LANDAU CONDITION AND THE FIRST-ORDER JUMP FROM A CUBIC INVARIANT

1. Statement

Let a finite group G of the parent phase act on an order parameter η = (η₁, …, ηₙ) through real orthogonal matrices D(g) with character χ(g) = tr D(g). The number of linearly independent invariant polynomials of third degree in η is

n₃ = (1/|G|) Σ_g [χ(g)³ + 3χ(g)χ(g²) + 2χ(g³)]/6.   (1)

Under premises P1 to P3 below:

(i) If n₃ = 0, the transition is continuous and takes place at the temperature T₀ where the quadratic coefficient vanishes.

(ii) If n₃ > 0 and the cubic part of the free energy is not identically zero, the transition is discontinuous and takes place above T₀. A continuous transition with n₃ > 0 therefore requires the coefficients of all independent cubic invariants to vanish, which symmetry does not impose.

(iii) For the Eg strain of a cubic crystal with point group Oh, n₃ = 1. With η now denoting the magnitude of the strain, the free energy along the favoured directions is

F = a(T − T₀)η²/2 − bη³/3 + cη⁴/4,   a, b, c > 0, η ≥ 0.   (2)

The crystal becomes tetragonal at

T_c = T₀ + 2b²/(9ac),   η_c = 2b/(3c).   (3)

On heating through T_c, the entropy per unit reference volume rises by

ΔS = aη_c²/2 = 2ab²/(9c²),   (4)

and the latent heat absorbed is Q = T_cΔS.

2. Premises and conventions

P1. The representation D is irreducible over the real numbers and is not the trivial representation.

P2. The order parameter is uniform. The free energy F per unit reference volume, measured from the parent phase at the same temperature, is a G-invariant polynomial of fourth degree:

F = A|η|²/2 + F₃(η) + F₄(η),   A = a(T − T₀),   a > 0.   (5)

Here F₃ and F₄ are homogeneous of degrees three and four, with coefficients independent of temperature, and F₄(n) > 0 for every unit vector n.

P3. The equilibrium state is the global minimum of F.

Form (5) contains all the terms that P1 allows up to second degree. An invariant linear term v·η would require a vector v fixed by all D(g). The line along v would then be an invariant subspace carrying the trivial representation, contrary to P1. An invariant quadratic term is ηᵀMη with M symmetric and commuting with all D(g). Each eigenspace of M is then an invariant subspace, so by irreducibility M is a multiple of the identity.

3. Proof of the counting formula

Let g act on polynomials by (gP)(η) = P(D(g)⁻¹η). On the space of homogeneous cubic polynomials define the average Π = (1/|G|) Σ_g g. Multiplication by any h in G permutes the terms of the sum, so hΠ = Π and hence Π² = Π. Every ΠP is invariant, and every invariant P satisfies ΠP = P. Thus Π projects onto the invariant cubic polynomials, and its trace is their number n₃.

The trace of a single g follows from the eigenvalues λ₁, …, λₙ of D(g). An orthogonal matrix is diagonalisable over the complex numbers. In coordinates zᵢ along its eigenvectors, the monomials zᵢzⱼz_k with i ≤ j ≤ k are eigenvectors of the action of g, with eigenvalues (λᵢλⱼλ_k)⁻¹. Since g⁻¹ runs through G when g does, the inverse may be dropped in the group average. What is needed is

h₃ = Σ_{i≤j≤k} λᵢλⱼλ_k.

Write p_m = Σᵢ λᵢᵐ = χ(gᵐ), and abbreviate

X = Σᵢ λᵢ³,   Y = Σ_{i≠j} λᵢ²λⱼ,   Z = Σ_{i<j<k} λᵢλⱼλ_k.

Expansion of the products gives

p₁³ = X + 3Y + 6Z,
p₁p₂ = X + Y,
p₃ = X.

Therefore p₁³ + 3p₁p₂ + 2p₃ = 6X + 6Y + 6Z = 6h₃. Averaging h₃ over G gives (1).

4. Proof of the Landau condition

Write η = tn with t ≥ 0 and |n| = 1, and abbreviate f₃ = F₃(n), f₄ = F₄(n). Completing the square in (5) gives

F = t²[f₄(t + f₃/(2f₄))² + A/2 − f₃²/(4f₄)].   (6)

Case F₃ = 0. This case is enforced when n₃ = 0. For A ≥ 0, (6) is positive at every t > 0, so the parent phase is the equilibrium state. For A < 0, the minimum along n satisfies At + 4f₄t³ = 0, or t² = −A/(4f₄). On the unit sphere f₄ has a positive minimum, so t tends to zero for every direction as A → 0 from below. The transition is continuous at T₀, which proves (i).

Case F₃ ≠ 0. Define

A* = max over unit vectors n of F₃(n)²/[2F₄(n)].   (7)

The maximum exists because the function is continuous on the closed unit sphere, and it is positive because F₃ is not identically zero. For A > A*, the bracket in (6) is positive in every direction, so η = 0 is the global minimum.

Let n* be a maximising direction. Since F₃(−n) = −F₃(n) and F₄(−n) = F₄(n), its sign can be chosen so that F₃(n*) < 0. For A < A*, the choice t = −F₃(n*)/[2F₄(n*)] makes F negative, so the parent phase is no longer the equilibrium state. The transition is at A = A*, hence at T_c = T₀ + A*/a > T₀.

The order parameter does not start from zero there. Let M be the maximum of |F₃(n)| on the unit sphere. For 0 < A < A*, the global minimum has F < 0. Because f₄ > 0, this requires A/2 + tf₃ < 0, and therefore t > A/(2M). As A approaches A* from below, t is bounded below by a quantity that tends to A*/(2M) > 0. This proves (ii).

5. The Eg strain of a cubic crystal

Coordinates

Let ε be the logarithmic strain tensor, so that a cube edge L₀ along x becomes L₀ exp(ε_xx) when ε is diagonal. The stress-free cubic state is the reference. Shear components and the trace ε_xx + ε_yy + ε_zz are held at zero. The two remaining coordinates are

e₃ = (2ε_zz − ε_xx − ε_yy)/√6,   e₂ = (ε_xx − ε_yy)/√2.   (8)

Their inverse is

ε_zz = 2e₃/√6,   ε_xx = −e₃/√6 + e₂/√2,   ε_yy = −e₃/√6 − e₂/√2.   (9)

Set e₃ = η cos φ and e₂ = η sin φ, with η ≥ 0. Equations (8) use orthonormal directions in the plane of zero trace, so η² = ε_xx² + ε_yy² + ε_zz².

Number of cubic invariants

An operation of Oh permutes the cube axes and may reverse some of them. Reversal leaves a diagonal strain component unchanged, so the operation acts on (ε_xx, ε_yy, ε_zz) as a permutation. The character on the zero-trace plane is the number of axes mapped to themselves, with either sign, minus one. A cyclic permutation rotates this plane by 2π/3 and leaves no real line invariant, so the representation satisfies P1.

Inversion acts as the identity on strain. The average over Oh therefore equals the average over its 24 proper rotations:

Class | size | χ(g) | χ(g²) | χ(g³) | h₃
E | 1 | 2 | 2 | 2 | 4
C₃ | 8 | −1 | −1 | 2 | 1
C₂ about cube axes | 3 | 2 | 2 | 2 | 4
C₄ | 6 | 0 | 2 | 0 | 0
C₂ about face diagonals | 6 | 0 | 2 | 0 | 0

Hence n₃ = (1·4 + 8·1 + 3·4)/24 = 1.

Form of the free energy

A homogeneous polynomial of degree d in e₃ and e₂ equals ηᵈ times a sum of harmonics exp(imφ) with m = d, d − 2, …, −d. Invariance under rotation by 2π/3 requires m to be a multiple of three. The interchange of x and y changes e₂ to −e₂, hence φ to −φ, and this excludes sin 3φ. The invariants are consequently:

degree 2: η²;
degree 3: η³ cos 3φ = e₃³ − 3e₃e₂²;
degree 4: η⁴.

By (9), the cubic invariant also equals 3√6 ε_xxε_yyε_zz, which displays its symmetry under permutation of the axes. With a real coefficient β ≠ 0 and c > 0,

F = Aη²/2 − (β/3)η³ cos 3φ + cη⁴/4.   (10)

The coefficient A is an elastic constant. For diagonal strain, the quadratic elastic energy of a cubic crystal is

C₁₁(ε_xx² + ε_yy² + ε_zz²)/2 + C₁₂(ε_xxε_yy + ε_yyε_zz + ε_zzε_xx).

At zero trace the second bracket equals −η²/2. The energy is (C₁₁ − C₁₂)η²/2, so A = C₁₁ − C₁₂ for the isothermal constants of the cubic phase.

Direction of the distortion

At fixed η > 0, (10) is smallest when β cos 3φ = |β|. With b = |β|, this gives (2).

For β > 0 the minima lie at φ = 0 and ±2π/3; for β < 0 they lie at φ = π and π ± 2π/3. The member with φ = 0 or π has e₂ = 0, hence ε_xx = ε_yy, which is a tetragonal strain with axis z. Cyclic permutation of the axes gives the other two members. Since e₃ has the sign of β, the tetragonal axis is elongated for β > 0 and shortened for β < 0.

6. The jump

At the transition, the ordered minimum has the same free energy as the cubic phase. Dividing F = 0 by η² and ∂F/∂η = 0 by η in (2) gives

A/2 − bη/3 + cη²/4 = 0,   (11)
A − bη + cη² = 0.   (12)

From (12), A = bη − cη². Substitution in (11) gives bη/6 − cη²/4 = 0, whose nonzero solution is η_c = 2b/(3c). Then

A_c = 2b²/(3c) − 4b²/(9c) = 2b²/(9c).

Since A_c = a(T_c − T₀), this proves (3). The general formula (7) gives the same value: with f₃ = −b/3 and f₄ = c/4, f₃²/(2f₄) = 2b²/(9c). The elastic constant C₁₁ − C₁₂ is therefore still positive when the cubic phase gives way.

The solution is a local minimum in both strain directions. Using (12), the radial second derivative of F is

A − 2bη + 3cη² = η(2cη − b),

which equals 2b²/(9c) at η_c. The tangential stiffness is (1/η²)∂²F/∂φ² = 3bη, which equals 2b²/c at η_c. The mixed derivative vanishes because sin 3φ = 0 there.

Solving (12) for the ordered minimum at other temperatures gives

η₊ = [b + √(b² − 4Ac)]/(2c).   (13)

For 0 < A < b²/(4c), η₊ exceeds b/(2c), so both stiffnesses are positive. On heating, the tetragonal minimum disappears at

T₁ = T₀ + b²/(4ac).   (14)

On cooling, the cubic minimum loses local stability at T₀. Both phases are local minima for T₀ < T < T₁. Since 2/9 < 1/4, T_c lies inside this interval.

At T_c, (2) becomes F = (c/4)η²(η − η_c)². Any continuous strain path from the cubic to a tetragonal minimum crosses the circle η = η_c/2. Since (2) is the smallest value of (10) at fixed η, F on this circle is at least cη_c⁴/64. The straight path along a favoured direction has this value as its maximum, so the barrier for uniform strain is

F_b = cη_c⁴/64.   (15)

7. Entropy and latent heat

Let F_eq(T) be F evaluated at the ordered minimum. Its total temperature derivative contains (∂F/∂η)(dη/dT), which vanishes at the minimum. The entropy relative to the cubic phase is therefore

S_tet − S_cub = −(∂F/∂T)_η = −aη²/2.

It is negative. Heating through T_c reverses the sign and gives (4) with η = η_c. The two phases have equal free energy at T_c, so their internal energies differ by T_cΔS, which is the latent heat Q.

8. Numerical illustration: a model Eg transition with the cell of Nb₃Sn

The A15 structure of Nb₃Sn has a cubic cell with point group Oh. Its compiled edge is L₀ = 5.289 Å (Priinits 2024). The compilation states no temperature for this value; the model takes it as the reference edge at T_c.

The Landau parameters are assumed: T₀ = 40 K, a = 0.3 GPa/K, b = 300 GPa and c = 60000 GPa. The sign β = −b is also assumed and gives a shortened tetragonal axis. The results below belong to this model.

Elastic constant at the transition:
C₁₁ − C₁₂ = 2b²/(9c) = 0.333 GPa.

Transition temperature:
T_c = T₀ + 2b²/(9ac) = 41.11 K.

Upper limit of the tetragonal minimum:
T₁ = T₀ + b²/(4ac) = 41.25 K.

Strain jump:
η_c = 2b/(3c) = 0.00333.

For the domain with axis z, e₃ = −η_c and e₂ = 0. Equations (9) give the edges

L_x = L_y = L₀ exp(η_c/√6) = 5.296 Å,
L_z = L₀ exp(−2η_c/√6) = 5.275 Å.

Their ratio is L_z/L_x = exp(−√(3/2) η_c) = 0.9959. The product L_xL_yL_z equals L₀³, as the zero trace requires.

Entropy rise on heating:
ΔS = aη_c²/2 = 1670 J/(m³ K), or 0.0179 k_B per cubic cell.

Latent heat:
Q = T_cΔS = 6.85 × 10⁴ J/m³, or 0.0633 meV per cubic cell.

The symmetry count n₃ = 1 permits the cubic term, and the assumed nonzero b turns it into a jump of the strain at T_c, 1.11 K above T₀.

Equating the free energies of the two phases, as in (11) and (12), fixes this jump; the figure shows F from (2) along a favoured direction at three temperatures, with T₀ = 40 K, a = 0.3 GPa/K, b = 300 GPa and c = 60000 GPa. At T_c the minimum at η_c is level with the cubic one at η = 0, and a barrier separates them. At 41.0 K the tetragonal minimum is the lower one, while at T₁ it has flattened into an inflection.

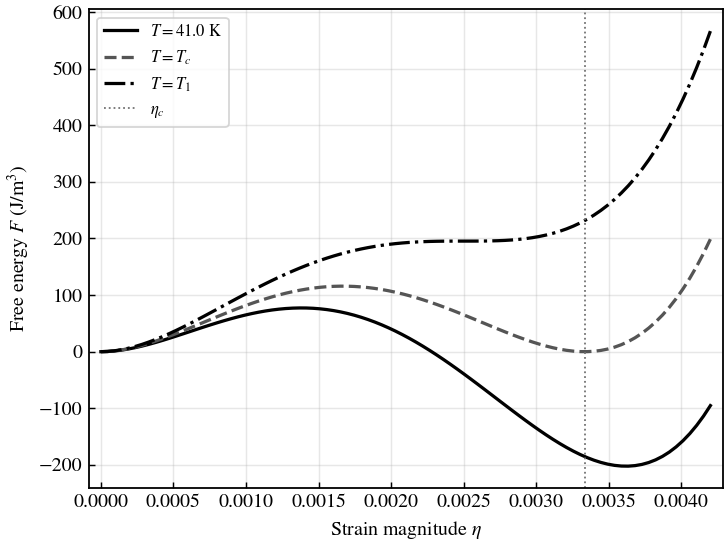

